Rigid versus stiff constraints and the Fixman potential

A bond can be held at a fixed length in two ways. In the rigid model its length is removed from the coordinates, together with the conjugate momentum. In the stiff model the bond is a spring, and the spring constant is sent to infinity after the thermal average has been taken. The two models allow the same configurations but in general weight them differently. We derive the ratio of the weights twice, from a determinant identity and from normal modes, and apply each route to a model water molecule with fixed OH lengths and a flexible angle.

1. Setting and result

Take N atoms with masses m_i, n = 3N Cartesian coordinates x and a diagonal n × n mass matrix M. They obey classical canonical statistics at temperature T, with Boltzmann constant k, β = 1/kT and a phase-space cell h = 2πħ per degree of freedom. Symmetry numbers are the same in both models and are left out. The potential energy U(x) is smooth and bounded below, and the centre of mass is confined to a finite volume.

There are K smooth constraint functions σ_a(x), each with the dimension of length. The equations σ_a = 0 define a surface Γ of dimension f = n − K, on which we use coordinates q. With ∇_i the gradient with respect to atom i, define the K × K matrix

H_ab = Σ_i (1/m_i) ∇_iσ_a · ∇_iσ_b.   (1)

We require the gradients of the σ_a to be linearly independent on Γ. Then H is a Gram matrix of independent vectors, and det H > 0.

The rigid model moves on Γ in the potential U. The stiff model moves in all n dimensions in the potential U + (κ/2) Σ_a σ_a², where κ is a constant that does not enter U. Let w_r(q) dq and w_s(q) dq be the contributions of the element dq to the two partition functions, with all other variables integrated out. The result to be derived is

w_s ≃ w_r [kT/(ħ√κ)]^K / √(det H),   (2)

where ≃ means that the ratio of the two sides tends to 1 as κ → ∞. The factor containing κ does not depend on q and drops out on normalisation. The probability densities therefore obey

P_r(q) ∝ P_s(q) √(det H).   (3)

Adding to U in the rigid model the Fixman potential

U_F = (kT/2) ln det H   (4)

multiplies P_r by exp(−βU_F) = 1/√(det H) and so turns it into P_s. The unit in which det H is expressed changes U_F by a constant, which has no effect on either distribution.

The water model has a central atom of mass m_O at r_O and two end atoms of mass m_H at r_1 and r_2. The bond vectors r_1 − r_O and r_2 − r_O have lengths b_1, b_2 and unit vectors e_1, e_2, with e_1 · e_2 = cos θ and 0 < θ < π. The constraints are σ_1 = b_1 − ℓ and σ_2 = b_2 − ℓ, so K = 2 and f = 7. The potential U is taken to be a function of θ alone. We write

μ = m_H m_O/(m_H + m_O),   λ = μ/m_O = m_H/(m_H + m_O).

Both routes will give the angle distributions

P_s(θ) ∝ sin θ exp(−βU),
P_r(θ) ∝ sin θ √(1 − λ² cos²θ) exp(−βU).   (5)

2. Route one: generalised coordinates and a determinant identity

Step 1: the metric. Because the constraint gradients are independent, the σ_a can serve as coordinates near any point of Γ. Use (q, σ) as a full set of n coordinates, with Jacobian matrix J = ∂x/∂(q, σ). The kinetic energy is half the quadratic form of the generalised velocities with the matrix G = JᵀMJ. Split G into blocks, written row by row:

G = [[A, B], [Bᵀ, C]].

Here A is the f × f block belonging to q, and C is the K × K block belonging to σ.

For any positive definite d × d mass matrix Q, the kinetic energy in terms of the momenta is p·Q⁻¹p/2. Diagonalising Q turns the momentum integral into d one-dimensional Gaussians, with the product

∫ dp exp(−β p·Q⁻¹p/2) = (2πkT)^(d/2) √(det Q).   (6)

Step 2: the rigid weight. In the rigid model σ and its time derivative vanish. The mass matrix of the remaining coordinates is A, evaluated on Γ. There are f momenta, and (6) gives

w_r = (2πkT/h²)^(f/2) √(det A) exp(−βU).   (7)

Step 3: the stiff weight. The stiff model keeps all n momenta, so its mass matrix is G:

w_s = (2πkT/h²)^(n/2) ∫ dσ √(det G) exp(−βU − βκ Σ_a σ_a²/2).

Substitute σ_a = η_a/√κ. The spring term becomes βΣ_a η_a²/2, while det G and U tend to their values on Γ as κ grows. Each of the K Gaussian integrals contributes √(2πkT/κ), and

w_s ≃ (2πkT/h²)^(n/2) (2πkT/κ)^(K/2) √(det G) exp(−βU).   (8)

Dividing (8) by (7) and using n − f = K gives

w_s/w_r ≃ [kT/(ħ√κ)]^K √(det G/det A).   (9)

Step 4: the ratio of determinants. The inverse metric is G⁻¹ = J⁻¹M⁻¹(J⁻¹)ᵀ. The rows of J⁻¹ are the Cartesian gradients of the coordinates q and σ. The σσ block of G⁻¹ is therefore the matrix H of (1), and we can write

G⁻¹ = [[D, E], [Eᵀ, H]].

The right-hand block column of GG⁻¹ = 1 reads AE + BH = 0 and BᵀE + CH = 1. These two relations give

G · [[1, E], [0, H]] = [[A, 0], [Bᵀ, 1]].

The second factor on the left and the matrix on the right are block triangular. Taking determinants yields

det G · det H = det A.   (10)

Inserting (10) into (9) proves (2), and with it (3) and (4).

Step 5: water. Since √(det G) = √(det M) |det J| and M is constant, the stiff weight (8) is the Boltzmann factor times the Cartesian volume element. The change from the three atomic positions to the centre of mass R and the two bond vectors has unit Jacobian. Describe the first bond by its length and solid angle Ω. Describe the second by its length, its polar angle θ from the first bond and its azimuth φ about that bond. The volume element is then

d³R b_1² db_1 dΩ b_2² db_2 sin θ dθ dφ.

Integration over everything except θ leaves P_s ∝ sin θ exp(−βU), the first line of (5).

The gradient of σ_1 is e_1 on atom 1, −e_1 on the oxygen and zero on atom 2. The gradient of σ_2 follows by exchanging 1 and 2. The two constraints share the oxygen atom, which supplies the off-diagonal element of (1):

H_11 = H_22 = 1/m_H + 1/m_O = 1/μ,   H_12 = H_21 = (cos θ)/m_O.

Hence

det H = (1 − λ² cos²θ)/μ².   (11)

Multiplying P_s by the square root of (11), as (3) prescribes, gives the second line of (5).

3. Route two: surface area and normal modes

Step 1: mass weighting. Introduce the coordinates y_i = √m_i r_i. The kinetic energy becomes half the squared Euclidean speed of the point y, so the whole system is one particle of unit mass in n dimensions. The constraints define a curved surface in this space, again called Γ, with Euclidean area element dS.

Step 2: the rigid weight. The rigid model is a particle of unit mass sliding on Γ. The phase-space element dq dp is unchanged by a change of the coordinates q, so at each point we may choose coordinates that are orthonormal there. In these coordinates dq = dS and the kinetic energy is |p|²/2. Each of the f momenta contributes √(2πkT), whichever point was chosen, and

w_r dq = (2πkT/h²)^(f/2) exp(−βU) dS.   (12)

Apart from the Boltzmann factor, the rigid model is thus uniform in mass-weighted area.

Step 3: the neighbourhood of the surface. At each point Y of Γ choose K orthonormal vectors ν_b perpendicular to Γ. A nearby point is y = Y + Σ_b ξ_b ν_b, and the volume element is [1 + O(ξ)] dS dξ, where the correction comes from the curvature of Γ.

The gradient of σ_a with respect to y is perpendicular to Γ, because σ_a is constant on Γ. It can therefore be expanded as Σ_b L_ab ν_b, with a square matrix L. Since ∂/∂y_i = ∇_i/√m_i, the scalar product of two such gradients is H_ab, which means H = LLᵀ. Near the surface σ = Lξ + O(ξ²), and the spring energy is

(κ/2) ξ·LᵀLξ + O(ξ³).

Rotate the normals so that the symmetric matrix κLᵀL is diagonal, and call its eigenvalues ω_a². As the mass is 1, the ω_a are the angular frequencies of the K vibrations that the springs produce across Γ at Y. Their product follows from det(LᵀL) = (det L)² = det H:

Π_a ω_a = κ^(K/2) √(det H).   (13)

Step 4: the stiff weight. The thermal amplitude of mode a is √(kT)/ω_a, which falls as 1/√κ. The curvature correction, the change of U across the layer and the cubic part of the spring energy are then all of order 1/√κ and vanish in the limit. What remains at each point of Γ is the motion along the surface, with the weight (12), and K independent harmonic oscillators. One oscillator contributes

(1/h) ∫ dξ dp exp[−β(p² + ω²ξ²)/2] = kT/(ħω).

Therefore

w_s ≃ w_r Π_a kT/(ħω_a).   (14)

Inserting (13) into (14) proves (2) a second time.

The free energy of these oscillators is kT Σ_a ln(ħω_a/kT). By (13) it equals (kT/2) ln det H plus a term independent of q. The Fixman potential is thus the vibrational free energy of the modes that the rigid model removes. Each mode has mean energy kT at any frequency, so the dependence on q is entropic. All the frequencies grow as √κ, but their ratios between different points of Γ stay fixed, which is why the effect survives the limit.

Step 5: water. On this route we find the rigid distribution first, from the area element. Let m_t = m_O + 2m_H, ρ = m_O/m_t, s = sin(θ/2) and c = cos(θ/2). Put the centre of mass at the origin, the molecule in the xz plane and the bisector along z. The hydrogens are then at (±ℓs, 0, ρℓc) and the oxygen is at (0, 0, −(1 − ρ)ℓc). By symmetry these axes are principal axes, with moments of inertia

I_x = 2m_H ℓ² ρc²,   I_z = 2m_H ℓ² s²,   I_y = 2m_H ℓ² (s² + ρc²).

Differentiating the positions with respect to θ gives the bending kinetic energy (g/2)(dθ/dt)², where

g = (m_H ℓ²/2)(c² + ρs²).

The three translations, three rotations and the bend are mutually orthogonal in mass-weighted space. Rotations and bend leave the centre of mass at rest, and the rotations are about principal axes. The bend carries no angular momentum, because the hydrogens move as mirror images and the oxygen moves along z. So dS is m_t^(3/2) √(I_x I_y I_z g) dθ times translational and rotational elements that do not involve θ.

Now use 4s²c² = sin²θ and (1 − ρ)/(1 + ρ) = λ. The two brackets become

s² + ρc² = (1 + ρ)(1 − λ cos θ)/2,
c² + ρs² = (1 + ρ)(1 + λ cos θ)/2,

and the product is

I_x I_y I_z g = m_H⁴ ℓ⁸ ρ [(1 + ρ)/2]² sin²θ (1 − λ² cos²θ).   (15)

With (12), the square root of (15) gives the second line of (5).

For the frequencies, let the springs act on a molecule at rest. They exert the forces −κσ_1e_1 and −κσ_2e_2 on the hydrogens and κ(σ_1e_1 + σ_2e_2) on the oxygen. Projecting the relative acceleration of atom 1 and the oxygen on e_1 gives, to linear order,

d²σ_1/dt² = −(κ/μ)(σ_1 + λ σ_2 cos θ).

The equation for σ_2 has the indices exchanged. The symmetric and antisymmetric stretches σ_1 ± σ_2 decouple, with

ω_±² = (κ/μ)(1 ± λ cos θ).   (16)

Their product ω_+ω_− = (κ/μ)√(1 − λ² cos²θ) enters the denominator of (14) and cancels the square root in P_r. What is left is sin θ exp(−βU), the first line of (5).

4. Consequences for the three-atom model

With its zero chosen at θ = π/2, the Fixman potential and its generalised force are

U_F(θ) = (kT/2) ln(1 − λ² cos²θ),
−dU_F/dθ = −kT λ² sin θ cos θ/(1 − λ² cos²θ).

The rigid model has an excess of probability near the right angle, and this force pushes the angle away from it on both sides. The maximum of U_F lies above its value for the linear molecule by Δ = −(kT/2) ln(1 − λ²).

For the freely jointed trimer with three equal masses, U = 0 and λ = 1/2. The normalised distributions are

P_s(θ) = (sin θ)/2,
P_r(θ) = sin θ √(4 − cos²θ)/(√3 + 2π/3).

For any bending potential, (5) gives P_r/P_s = W/⟨W⟩_s, where W = √(1 − λ² cos²θ) and ⟨…⟩_s is the stiff average. Both W and its average lie between √(1 − λ²) and 1. The ratio P_r/P_s therefore lies between √(1 − λ²) and its reciprocal. With m_H = 1 amu and m_O = 16 amu, the rigid density differs from the stiff one by at most 0.1735 percent at any angle.

Compared with the stiff density, the rigid one is higher near the right angle and lower toward θ = 0 and π, as the plot of P_r/P_s for a free joint (U = 0) shows. For equal masses (λ = 1/2) the ratio peaks at 1.045 and falls to 0.905 at both ends. The deviation from 1 is of order λ², so it is much smaller for the masses of H₂O (λ = 0.0588) and D₂O (λ = 0.111).

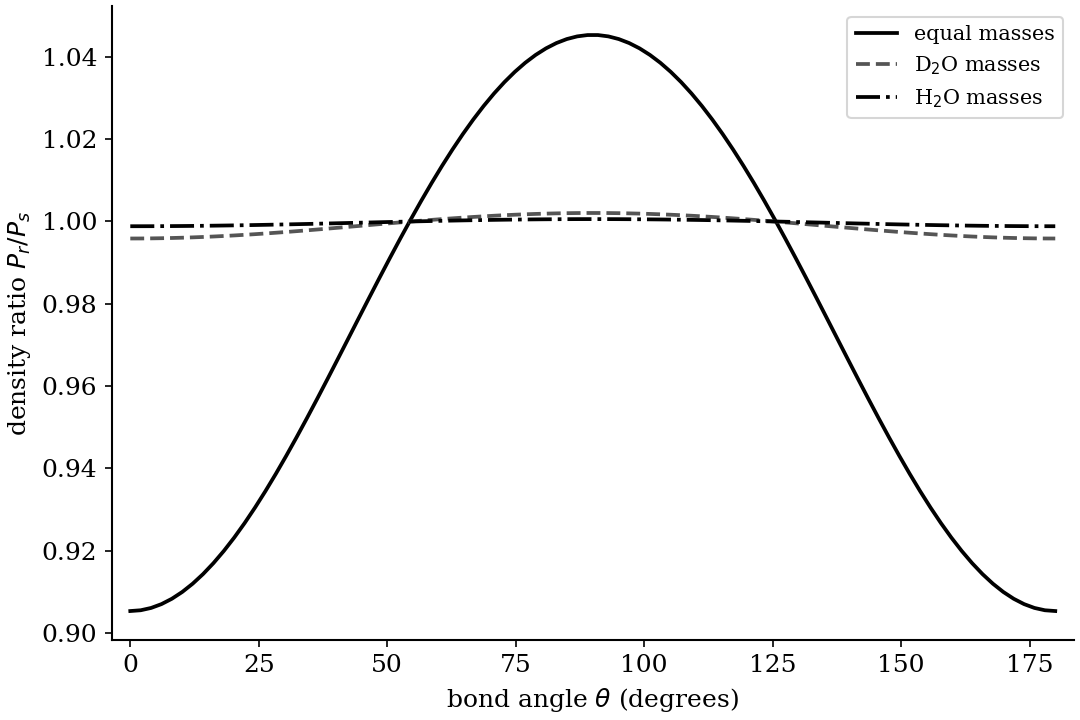

To give the model a preferred shape, take U = (k_θ/2)(θ − θ_0)² with the assumed parameters θ_0 = 105° and k_θ = 4 eV/rad². At T = 300 K the stiff mean angle of this model is 104.90°, whatever the masses. The table lists Δ, the rigid average of cos²θ for a free joint (the stiff value is 1/3), and the shift δθ = ⟨θ⟩_r − ⟨θ⟩_s with the bending potential. The averages are quadratures of (5).

End and central mass | λ | Δ (meV) | ⟨cos²θ⟩_r for U = 0 | δθ (degrees)
1 and 16 amu | 0.0588 | 0.0448 | 0.33318 | −3.12 × 10⁻⁴
2 and 16 amu | 0.111 | 0.161 | 0.33278 | −0.00111
equal masses | 1/2 | 3.72 | 0.32102 | −0.0230

All three shifts are negative, toward the right angle, and their size grows with λ. The rigid model thus has a mean angle that depends on the isotopic masses, and adding U_F removes this dependence.

5. What each route assumes

Both routes assume classical canonical statistics, with κ → ∞ taken at fixed temperature and after the phase-space integration. The constraints are holonomic and independent of time, and their gradients are independent on Γ. The rigid ensemble is defined by the measure dq dp of the system with f degrees of freedom. The Boltzmann integrals are taken to converge, and the stiff weight to concentrate at Γ, so that the limit can be taken under the integral.

Route one assumes smooth coordinates (q, σ) with a nonsingular Jacobian near the point considered. One such patch at a time suffices, because (2) is a local statement. The coordinates need not be orthogonal: the coupling block B is arbitrary, and (10) holds for any positive definite G. The identity itself is algebraic, and the limit of large κ enters in step 3. For water, neither H nor the factor sin θ contains a bond length, so this route also proves (5) for two unequal fixed lengths.

Route two assumes that mass weighting makes the kinetic energy Euclidean, which holds for point masses in Cartesian coordinates. It needs a layer around Γ in which the normals do not cross, so that the thermal amplitudes become small compared with the radii of curvature. It also needs K nonzero frequencies, which by (13) is the condition det H > 0. For water it uses the mirror symmetry of equal bonds and equal end masses, both to factorise the area element and to separate the two stretches.

Finally, both routes assume the same spring constant at every point of Γ. Replace the spring energy by (κ/2) σ·V(q)σ, with V a smooth, dimensionless, positive definite matrix. In route one the Gaussian integral over σ gains a factor 1/√(det V). In route two the squared frequencies become the eigenvalues of κLᵀVL, whose product is κ^K det H det V. Either way, the potential that converts the rigid distribution into this stiff one is

U_F = (kT/2) ln(det H det V).

It reduces to (4), up to a constant, when det V is constant on Γ. For the water model, the choice V = H⁻¹/μ makes both frequencies equal to √(κ/μ) at every angle, and this stiff limit coincides with the rigid distribution. The rigid distribution is fixed by the surface, the masses and U, whereas the stiff one is fixed by the surface, U and the shape of the confining springs.